# The Fourier transform of the interstitial step function

## Premises and conventions

**Student:** Two plane waves whose wave vectors differ by a nonzero reciprocal lattice vector are orthogonal over the unit cell. Why should their overlap need a calculation in the augmented-plane-wave method?

**Lecturer:** Because an augmented plane wave is a plane wave in just part of the cell. The muffin-tin construction puts a sphere around each nucleus. Inside the spheres the basis function is a sum of radial functions times spherical harmonics, and in the space between them, the interstitial region, it is a plane wave. An overlap integral therefore splits into one term for each sphere and one interstitial term. We want the interstitial term, and orthogonality over the whole cell does not make an integral over part of the cell vanish.

**Student:** The interstitial region has an awkward shape. What must I grant you to get a closed formula for it?

**Lecturer:** Three premises.

1. The crystal is three-dimensional and periodic, with lattice vectors $\mathbf T$ and a unit cell of volume $\Omega$. The reciprocal lattice vectors $\mathbf G$ are defined by $e^{i\mathbf G\cdot\mathbf T}=1$ for all $\mathbf T$, and $G=|\mathbf G|$.
2. Each cell carries a finite number of spheres, labelled $\alpha$, with centres $\boldsymbol\tau_\alpha$ and radii $R_\alpha>0$. Their periodic copies are centred at $\boldsymbol\tau_\alpha+\mathbf T$.
3. No two spheres overlap: $|\boldsymbol\tau_\alpha-\boldsymbol\tau_\beta-\mathbf T|\ge R_\alpha+R_\beta$ for every pair of distinct spheres, including a sphere and its own copies. Touching is allowed.

Define the step function $\theta(\mathbf r)$ to be 1 in the interstitial region and 0 inside the spheres. Its value on the spherical surfaces affects no integral, since they have zero volume. The function is periodic, and I fix its Fourier coefficients by the convention

$$
\Theta(\mathbf G)=\frac1\Omega\int_{\text{cell}}\theta(\mathbf r)\,e^{-i\mathbf G\cdot\mathbf r}\,d^3r,
\qquad
\theta(\mathbf r)=\sum_{\mathbf G}\Theta(\mathbf G)\,e^{i\mathbf G\cdot\mathbf r}.
\tag{1}
$$

The coefficients are dimensionless. The series converges in the mean-square sense, because $\theta$ is square-integrable over the cell.

**Student:** I asked about an overlap, and you have given me a Fourier coefficient.

**Lecturer:** They are the same integral. For a real Bloch vector $\mathbf k$, take the plane waves normalised over the whole cell,

$$
\phi_{\mathbf G}(\mathbf r)=\Omega^{-1/2}\,e^{i(\mathbf k+\mathbf G)\cdot\mathbf r}.
$$

Restricting an integral to the interstitial region is the same as inserting $\theta$ and integrating over the cell. The interstitial overlap is therefore

$$
S_{\mathbf G\mathbf G'}=\int_{\text{cell}}\theta\,\phi_{\mathbf G}^*\,\phi_{\mathbf G'}\,d^3r
=\frac1\Omega\int_{\text{cell}}\theta\,e^{-i(\mathbf G-\mathbf G')\cdot\mathbf r}\,d^3r
=\Theta(\mathbf G-\mathbf G').
\tag{2}
$$

The Bloch vector cancels between the two factors, so one set of coefficients serves for the whole Brillouin zone.

## From the cell to single spheres

**Student:** The awkward shape is still there. You have hidden it in $\theta$.

**Lecturer:** Then we remove it by subtraction. Let $\chi_\alpha(\mathbf s)$ be 1 for $|\mathbf s|<R_\alpha$ and 0 otherwise. I claim that

$$
\theta(\mathbf r)=1-\sum_\alpha\sum_{\mathbf T}\chi_\alpha(\mathbf r-\boldsymbol\tau_\alpha-\mathbf T).
\tag{3}
$$

At an interstitial point every term of the double sum is zero, and the right side is 1. At a point inside a sphere the term of that sphere is 1, all the others vanish by premise 3, and the right side is 0.

**Student:** Suppose I let two spheres overlap a little. Their union still has an outside, so $\theta$ still exists. Why forbid it?

**Lecturer:** The function exists, but Eq. (3) no longer represents it. A point in the lens common to both spheres is subtracted twice, and the right side there is $1-2=-1$. Premise 3 is what makes the subtraction correct.

Now insert Eq. (3) into Eq. (1), starting with the constant 1. Let $\mathbf a_1,\mathbf a_2,\mathbf a_3$ span the cell and write $\mathbf r=\sum_j s_j\mathbf a_j$ with $0\le s_j<1$, so that $d^3r=\Omega\,ds_1ds_2ds_3$. Premise 1 gives $\mathbf G\cdot\mathbf a_j=2\pi m_j$ with integers $m_j$. Hence

$$
\frac1\Omega\int_{\text{cell}}e^{-i\mathbf G\cdot\mathbf r}\,d^3r
=\prod_{j=1}^3\int_0^1e^{-2\pi i m_js_j}\,ds_j
=\delta_{\mathbf G,\mathbf 0},
\tag{4}
$$

since each factor is 1 for $m_j=0$ and 0 for any other integer. This is the orthogonality you started from.

**Student:** And next you will integrate over a complete sphere. But a sphere centred on a corner of the cell lies mostly outside it, and pieces of other spheres poke in. Your integral stops at the cell boundary.

**Lecturer:** The sum over $\mathbf T$ puts the pieces together. In the term with a given $\mathbf T$, substitute $\mathbf r'=\mathbf r-\mathbf T$. The exponential keeps its form because $e^{-i\mathbf G\cdot\mathbf T}=1$, and the domain becomes the cell displaced by $-\mathbf T$. As $\mathbf T$ runs over the lattice, the displaced cells cover all space once. Therefore

$$
\sum_{\mathbf T}\int_{\text{cell}}\chi_\alpha(\mathbf r-\boldsymbol\tau_\alpha-\mathbf T)\,e^{-i\mathbf G\cdot\mathbf r}\,d^3r
=\int_{\text{all space}}\chi_\alpha(\mathbf r'-\boldsymbol\tau_\alpha)\,e^{-i\mathbf G\cdot\mathbf r'}\,d^3r'.
$$

A finite number of spheres meet the cell, so exchanging the sum and the integral raises no question of convergence. A second substitution, $\mathbf s=\mathbf r'-\boldsymbol\tau_\alpha$, moves the sphere to the origin and brings out the factor $e^{-i\mathbf G\cdot\boldsymbol\tau_\alpha}$. Together with Eq. (4) this gives

$$
\Theta(\mathbf G)=\delta_{\mathbf G,\mathbf 0}-\frac1\Omega\sum_\alpha e^{-i\mathbf G\cdot\boldsymbol\tau_\alpha}F(\mathbf G,R_\alpha),
\qquad
F(\mathbf G,R)=\int_{|\mathbf s|<R}e^{-i\mathbf G\cdot\mathbf s}\,d^3s.
\tag{5}
$$

The cell boundary has dropped out, and one integral over a ball is left.

## The integral over one sphere

**Student:** That integral contains a vector $\mathbf G$. Doesn't it depend on the direction of $\mathbf G$ relative to the crystal axes?

**Lecturer:** A rotation about the centre maps the ball onto itself, so we may put the polar axis along $\mathbf G$, whatever its direction. Take $G>0$ for now. With $s=|\mathbf s|$, and $u$ the cosine of the polar angle, we have $\mathbf G\cdot\mathbf s=Gsu$. The azimuth contributes $2\pi$, and the polar integral is

$$
\int_{-1}^{1}e^{-iGsu}\,du=\frac{e^{-iGs}-e^{iGs}}{-iGs}=\frac{2\sin Gs}{Gs}.
$$

What remains is the radial integral with its weight $s^2$. Put $y=Gs$ and $x=GR$:

$$
F=4\pi\int_0^R s^2\,\frac{\sin Gs}{Gs}\,ds=\frac{4\pi}{G^3}\int_0^{x}y\sin y\,dy.
$$

Integration by parts gives

$$
\int_0^x y\sin y\,dy=\big[-y\cos y\big]_0^x+\int_0^x\cos y\,dy=\sin x-x\cos x.
$$

The spherical Bessel function of order one is $j_1(x)=(\sin x-x\cos x)/x^2$. Using $1/G^3=R^3/x^3$ we obtain

$$
F=4\pi R^3\,\frac{\sin x-x\cos x}{x^3}=4\pi R^3\,\frac{j_1(GR)}{GR}.
\tag{6}
$$

It is real and depends on $\mathbf G$ through its length. Inserting it into Eq. (5) gives the result:

$$
\boxed{\;\Theta(\mathbf G)=\delta_{\mathbf G,\mathbf 0}-\sum_\alpha\frac{4\pi R_\alpha^3}{\Omega}\,e^{-i\mathbf G\cdot\boldsymbol\tau_\alpha}\,\frac{j_1(GR_\alpha)}{GR_\alpha}\;}
\tag{7}
$$

It holds under premises 1 to 3, with the convention of Eq. (1). No property of the potential or of the radial functions was used.

**Student:** I have two objections. You assumed $G>0$ and then wrote a formula with a Kronecker delta at $\mathbf G=\mathbf 0$, where the last factor is zero over zero. And the volume of a sphere is $4\pi R^3/3$. Have you lost a 3?

**Lecturer:** One limit answers both. The Taylor series of the sine and cosine give

$$
\sin x-x\cos x=\Big(x-\frac{x^3}{3!}+\frac{x^5}{5!}\Big)-\Big(x-\frac{x^3}{2!}+\frac{x^5}{4!}\Big)+O(x^7)
=\frac{x^3}{3}-\frac{x^5}{30}+O(x^7).
$$

Dividing by $x^3$,

$$
\frac{j_1(x)}{x}=\frac13\Big(1-\frac{x^2}{10}+O(x^4)\Big).
$$

There is your 3. Equation (6) tends to $4\pi R^3/3$ as $G\to0$, and this is also what the definition of $F$ in Eq. (5) gives at $\mathbf G=\mathbf 0$, where the integrand is 1. So Eq. (7) covers $\mathbf G=\mathbf 0$ if we read $j_1(x)/x$ as $1/3$ at $x=0$, and

$$
\Theta(\mathbf 0)=1-\sum_\alpha\frac{4\pi R_\alpha^3}{3\Omega}=\frac{\Omega_{\mathrm I}}{\Omega},
\tag{8}
$$

where $\Omega_{\mathrm I}$ is the interstitial volume per cell. The zeroth coefficient is the interstitial volume fraction. By Eq. (2) it is also the value of every diagonal element of $S$.

**Student:** The phases bother me. The positions $\boldsymbol\tau_\alpha$ depend on my origin, and on which copy of each sphere I assign to the cell. How can an overlap depend on such choices?

**Lecturer:** Choosing another copy adds a lattice vector to $\boldsymbol\tau_\alpha$, which leaves the exponential unchanged. Moving the origin to a point $\mathbf d$ replaces every $\boldsymbol\tau_\alpha$ by $\boldsymbol\tau_\alpha-\mathbf d$ and multiplies $\Theta(\mathbf G)$ by $e^{i\mathbf G\cdot\mathbf d}$. The matrix element $S_{\mathbf G\mathbf G'}$ then acquires the factor $e^{i\mathbf G\cdot\mathbf d}e^{-i\mathbf G'\cdot\mathbf d}$. That is a unitary transformation by a diagonal matrix, so the eigenvalues of $S$ stay the same.

Equation (7) also gives $\Theta(-\mathbf G)=\Theta(\mathbf G)^*$, which makes $S$ Hermitian. If the origin is a centre of inversion of the array of spheres, then $\theta(-\mathbf r)=\theta(\mathbf r)$. Substituting $\mathbf r\to-\mathbf r$ in Eq. (1) then gives $\Theta(-\mathbf G)=\Theta(\mathbf G)$, and all the coefficients are real.

## Decay at large wave vector

**Student:** How fast do the coefficients fall off? I see $x^3$ in the denominator of Eq. (6), so I would say $G^{-3}$.

**Lecturer:** The numerator contains a term proportional to $x$. For $\mathbf G\ne\mathbf 0$, Eq. (7) written out reads

$$
\Theta(\mathbf G)=\frac{4\pi}{\Omega}\sum_\alpha e^{-i\mathbf G\cdot\boldsymbol\tau_\alpha}
\left[\frac{R_\alpha\cos GR_\alpha}{G^2}-\frac{\sin GR_\alpha}{G^3}\right].
\tag{9}
$$

To find the envelope, combine the two oscillations. The angle $\arctan x$ has cosine $1/\sqrt{1+x^2}$ and sine $x/\sqrt{1+x^2}$, so the subtraction formula for the sine gives

$$
\sin x-x\cos x=\sqrt{1+x^2}\,\sin(x-\arctan x).
\tag{10}
$$

The phase $x-\arctan x$ starts at zero and has the derivative $x^2/(1+x^2)$, so it rises steadily, and it rises without bound because $\arctan x<\pi/2$. The left side therefore oscillates between the curves $\pm\sqrt{1+x^2}$ and touches one of them whenever the phase is an odd multiple of $\pi/2$. Its first positive zero, which is also that of $j_1$, lies where the phase equals $\pi$, at $x_1=4.493$. For $0<x<x_1$ the function $j_1$ is positive.

Now bound the sine in Eq. (10) by 1 and apply the triangle inequality to the sum over spheres:

$$
|\Theta(\mathbf G)|\le\frac{4\pi}{\Omega G^2}\sum_\alpha R_\alpha\sqrt{1+\frac1{(GR_\alpha)^2}},
\qquad \mathbf G\ne\mathbf 0.
\tag{11}
$$

The square roots tend to 1 at large $G$, so the envelope decays as $G^{-2}$.

**Student:** That is an upper bound. The reciprocal lattice samples the oscillation at discrete points, and they might all fall near its zeros. Then the true decay would be faster.

**Lecturer:** Individual coefficients can be small or vanish, through a zero of $j_1$ or through cancellation among the phase factors. But the exponent cannot be improved in general. Take one sphere per cell, centred at the origin, and follow the multiples $\mathbf G=n\mathbf G_0$ of a nonzero reciprocal lattice vector, with $n=1,2,\dots$ and $\xi=G_0R$. Equation (9) becomes

$$
G^2\,\Theta(n\mathbf G_0)=\frac{4\pi R}{\Omega}\left[\cos n\xi-\frac{\sin n\xi}{n\xi}\right].
$$

A decay faster than $G^{-2}$ would require $\cos n\xi\to0$. But then $\cos 2n\xi=2\cos^2n\xi-1$ would tend to $-1$, although it is a subsequence of a sequence that tends to zero. This is a contradiction, so $G^2\Theta$ does not tend to zero.

**Student:** Now I object from the other side. In one dimension a box of half-width $R$ has the transform $2\sin(GR)/G$. The jump gives $G^{-1}$. Your function jumps too, so where does the extra power come from?

**Lecturer:** From the curvature of the surface. Let $z$ be the coordinate along $\mathbf G$ and cut the ball into discs perpendicular to it. The plane wave is constant on each disc, and the disc at height $z$ has the area $A(z)=\pi(R^2-z^2)$. Since $A$ is even, the sine part of the exponential integrates to zero, and

$$
F=\int_{-R}^{R}A(z)\cos Gz\,dz
=\left[\frac{A(z)\sin Gz}{G}\right]_{-R}^{R}+\frac{2\pi}{G}\int_{-R}^{R}z\sin Gz\,dz.
\tag{12}
$$

The boundary term is your $G^{-1}$ contribution. It would survive for a cylinder with flat ends perpendicular to $\mathbf G$. For a ball the cross-section shrinks to a point at both ends, $A(\pm R)=0$, and the term vanishes. The remaining integral equals $2(\sin x-x\cos x)/G^2$, so that $F=4\pi(\sin x-x\cos x)/G^3$. This is Eq. (6) again, obtained without spherical coordinates.

## Convergence and the overlap matrix

**Student:** Even $G^{-2}$ is slow in three dimensions. Does the series in Eq. (1) converge absolutely?

**Lecturer:** No. If $\sum_{\mathbf G}|\Theta(\mathbf G)|$ were finite, the Weierstrass test would make the series converge uniformly to a continuous function. That function would have the same Fourier coefficients as $\theta$ and so would equal it almost everywhere. It would have to be 0 just inside a spherical surface and 1 just outside, which a continuous function cannot be.

The sum of the squares does converge, and we can give its value. Parseval's theorem for square-integrable periodic functions equates it to the cell average of $\theta^2$. Since $\theta$ takes the values 0 and 1, we have $\theta^2=\theta$, and that average is $\Theta(\mathbf 0)$. Moving the term with $\mathbf G=\mathbf 0$ to the right side gives the sum rule

$$
\sum_{\mathbf G\ne\mathbf 0}|\Theta(\mathbf G)|^2=\Theta(\mathbf 0)\,\big[1-\Theta(\mathbf 0)\big].
\tag{13}
$$

**Student:** Still, no finite part of the series reproduces the step. If I keep a finite basis, haven't I spoiled the overlap matrix by truncating it?

**Lecturer:** Equation (2) does not sum the series. Each matrix element is a single coefficient, given in closed form by Eq. (7). If the basis contains the waves with $|\mathbf k+\mathbf G|\le\kappa$, the triangle inequality gives $|\mathbf G-\mathbf G'|\le2\kappa$. The coefficients out to twice the cutoff $\kappa$ thus determine the whole matrix, and those beyond do not enter it. The cutoff limits the functions you can build, but it introduces no error into the overlaps of the functions you have kept.

**Student:** But the off-diagonal elements oscillate in sign. What prevents some combination of plane waves from having a negative interstitial norm?

**Lecturer:** Take any finite combination $\psi=\sum_{\mathbf G}c_{\mathbf G}\phi_{\mathbf G}$ and collect its coefficients in a column $c$. Equations (2) and (4) give

$$
c^\dagger Sc=\int_{\text{cell}}\theta\,|\psi|^2\,d^3r,
\qquad
c^\dagger c=\int_{\text{cell}}|\psi|^2\,d^3r.
$$

Because $0\le\theta\le1$, the first integral lies between zero and the second. Every eigenvalue of $S$ therefore lies between 0 and 1. It is the fraction of the norm of the corresponding combination of plane waves that lies in the interstitial region.

## Body-centred cubic iron at G = (110)

**Student:** Let me see a number. Take body-centred cubic iron and the (110) vector. Don't we need the lattice constant first?

**Lecturer:** Call the cube edge $a$ and watch it cancel. Choose the primitive vectors

$$
\mathbf a_1=\tfrac a2(-1,1,1),\qquad
\mathbf a_2=\tfrac a2(1,-1,1),\qquad
\mathbf a_3=\tfrac a2(1,1,-1).
$$

Their triple product is $\Omega=a^3/2$. The cell holds one iron atom, which I put at the origin, so the phase factor in Eq. (7) is 1.

I refer the indices to the cubic axes, $\mathbf G=(2\pi/a)(n_1,n_2,n_3)$. The cube edges are lattice vectors, so premise 1 requires the three indices to be integers. It also requires $\mathbf G\cdot\mathbf a_1=\pi(-n_1+n_2+n_3)$ to be a multiple of $2\pi$, and likewise for $\mathbf a_2$ and $\mathbf a_3$, which means that $n_1+n_2+n_3$ is even. The shortest nonzero vectors are then the twelve of type (110), of length $G=2\sqrt2\,\pi/a$.

The radius is a parameter of the model. The nearest neighbours are $\sqrt3\,a/2$ apart, so premise 3 allows $R\le\sqrt3\,a/4$. For the ratio of $R$ to this largest radius I assume the value 1, so the spheres touch and $R=\sqrt3\,a/4$. The fraction of the volume inside the spheres and the argument of the Bessel function are then

$$
f=\frac{4\pi R^3}{3\Omega}=\frac{\sqrt3\,\pi}{8}=0.6802,
\qquad
x=GR=\frac{\sqrt6\,\pi}{2}=3.848.
$$

Neither contains $a$. Equation (8) gives the interstitial fraction

$$
\Theta(\mathbf 0)=1-f=0.3198.
$$

For the (110) coefficient we need $\sin x=-0.6488$ and $\cos x=-0.7609$, which give $j_1(x)=0.1539$. The Kronecker delta is zero, and the prefactor $4\pi R^3/\Omega$ equals $3f$. Hence

$$
\Theta(110)=-3f\,\frac{j_1(x)}{x}=-\frac{\sin x-x\cos x}{2\sqrt2\,\pi^2}=−0.08164.
\tag{14}
$$

**Student:** I would have used the cube, which holds two atoms. With two spheres in the sum, won't I get twice your answer?

**Lecturer:** Your cell volume is twice mine as well. Your spheres sit at the origin and at $(a/2)(1,1,1)$, so their phase factors add up to $1+e^{-i\pi(n_1+n_2+n_3)}$. For (110) this is 2, which cancels the doubled volume and returns Eq. (14). For an odd sum of indices it is 0, so the extra reciprocal vectors of your larger cell have vanishing coefficients. Both cells describe the same function.

**Student:** Then let me check it against the rest of what you derived. Could I have used the $G^{-2}$ term by itself?

**Lecturer:** In Eq. (9) the $G^{-2}$ term is $-0.1049$ and the $G^{-3}$ term is $0.0232$. Keeping the first by itself would overestimate the magnitude by 28 per cent at this vector. The bound of Eq. (11) is $0.142$, and the magnitude of Eq. (14) lies below it.

The plot below follows Eq. (9) to longer vectors for the same touching spheres, $R=\sqrt3\,a/4$, with $G$ treated as continuous and points at the lengths that occur in the reciprocal lattice. The curve oscillates between the bounds set by Eq. (11), and (110), at $Ga/2\pi=\sqrt2$, has the largest magnitude of all the points. The $G^{-2}$ term by itself is visibly off there, but it follows the full result more closely as $G$ grows.

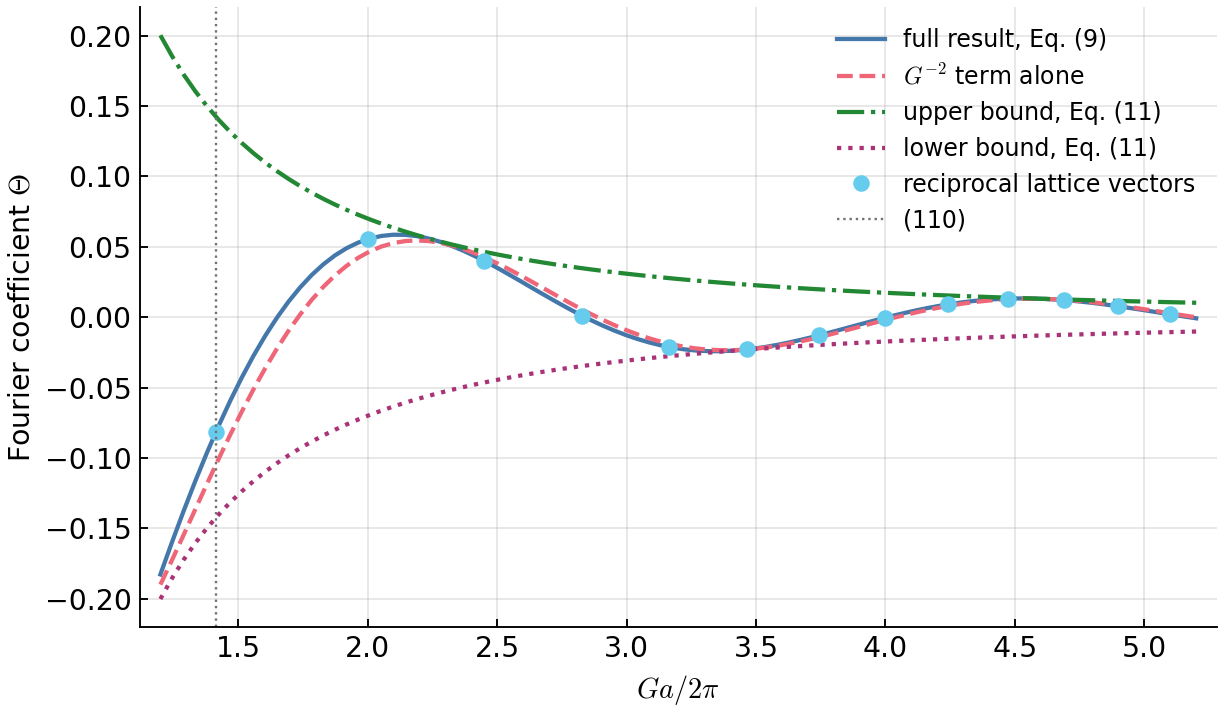

The sum rule, Eq. (13), has the right side $0.2175$. The twelve vectors of type (110) have the same length and hence the same coefficient. Together they contribute $12\,\Theta(110)^2=0.0800$, or 37 per cent of the total, and the longer vectors supply the rest.

**Student:** The minus sign could still be an accident of your radius. And what does a negative overlap mean here?

**Lecturer:** The magnitude belongs to the assumed radius, but the sign is the same for every radius that premise 3 allows. Any such radius has $0<GR\le3.848$, which is below the first zero $x_1=4.493$. So $j_1(GR)$ is positive and $\Theta(110)$ is negative.

For its meaning, let $\mathbf G$ be the (110) vector, set $\mathbf k=-\mathbf G/2$, and keep the two plane waves with wave vectors $-\mathbf G/2$ and $+\mathbf G/2$. By Eq. (2) their interstitial overlap matrix is

$$
S=\begin{pmatrix}\Theta(\mathbf 0)&\Theta(110)\\ \Theta(110)&\Theta(\mathbf 0)\end{pmatrix}.
$$

Its eigenvectors are the sum and the difference of the two waves. Up to a constant phase these are the normalised standing waves

$$
\psi_{\mathrm c}=\sqrt{2/\Omega}\,\cos\big(\tfrac12\mathbf G\cdot\mathbf r\big),
\qquad
\psi_{\mathrm s}=\sqrt{2/\Omega}\,\sin\big(\tfrac12\mathbf G\cdot\mathbf r\big),
$$

with the eigenvalues $\Theta(\mathbf 0)+\Theta(110)$ and $\Theta(\mathbf 0)-\Theta(110)$ respectively. At every nucleus $\tfrac12\mathbf G\cdot\mathbf r$ is a multiple of $\pi$, so $|\psi_{\mathrm c}|^2$ has a maximum there and $\psi_{\mathrm s}$ has a node. The negative coefficient says that the wave peaked on the iron nuclei has the smaller share of its norm between the spheres. With touching spheres that share is $0.238$ for $\psi_{\mathrm c}$ and $0.401$ for $\psi_{\mathrm s}$, against $0.320$ for a single plane wave.